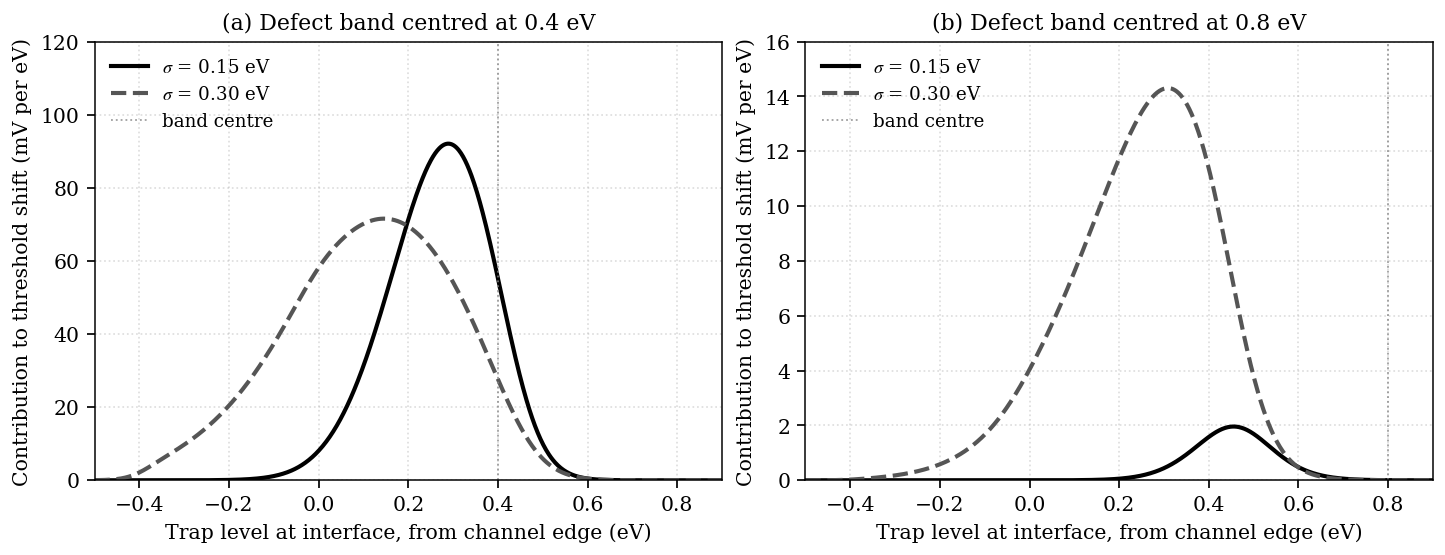

> *Both panels are for one stress time. Can I still get the time exponent of the drift out of them?*

Yes, locally: you need the balance point of a curve and its distance from the dotted line.

The curves come from a model transistor with a two-dimensional channel and a 10 nm oxide, after 1000 s of positive gate stress. Electrons enter oxide traps by tunnelling with lattice relaxation. The area under a curve is the threshold shift $\Delta V$.

**Why one time is enough.** Waiting longer lets electrons reach deeper traps, which the oxide field $F$ has pulled further down. Each factor $e$ in time therefore admits trap levels higher by $qF/2\kappa$, where $q$ is the elementary charge and $2\kappa$ the decay rate of tunnelling with depth. Here that is $0.226/11.2 \approx 0.020$ eV. If nearly all traps need the field to pull them below the channel's Fermi level, waiting thus acts like lowering the whole defect band by this amount. For a Gaussian band with centre $\Delta$ and width $\sigma$, the area responds to such a move in a simple way, giving

$$\alpha=\frac{d\ln\Delta V}{d\ln t}\approx 0.020\ \text{eV}\times\frac{\Delta-\langle E\rangle}{\sigma^2},$$

where $\langle E\rangle$ is the area-weighted mean level of the curve.

**Worked case: dashed curve, panel (b).** The long left flank pulls the mean below the peak, to about 0.25 eV. So

$$\alpha\approx0.020\times\frac{0.80-0.25}{0.30^2}\approx0.12.$$

**Your turn: solid curve, panel (b).** It is nearly symmetric, so its peak position will do for $\langle E\rangle$. Use $\sigma^2=0.0225\ \text{eV}^2$. You should land near 0.3, and a reading error of 0.02 eV changes that by only about 0.02.

Notice which curve balances closer to the dotted line. It has the *larger* exponent, because halving $\sigma$ multiplies the sensitivity per eV of distance by four.

**Which defect band would I choose?** Compare areas as height times full width at half height. In (b) the narrow band wins by more than a factor of ten at 1000 s. Over the next decade of stress, the difference in exponents erodes that lead by at most about $10^{0.3-0.12}\approx1.5$. The narrow band is still the clear choice, but don't extrapolate its lifetime with an exponent measured on the broad one.

**When to trust it.** The defect band must lie almost wholly above the stress Fermi level, which is near 0 eV on this axis. Both bands in (b) do. Traps below that level fill without the field's help, so waiting adds drift that lowering the band doesn't reproduce. The shortcut also needs constant carrier density and field, traps that are mostly empty at the start, and no creation of new defects. It ignores that deeper charge shifts the threshold less, which lowers $\alpha$ by about 0.01 here. And $\alpha$ is a local slope: it falls as stress continues, so use it for about a decade, then redraw the curves.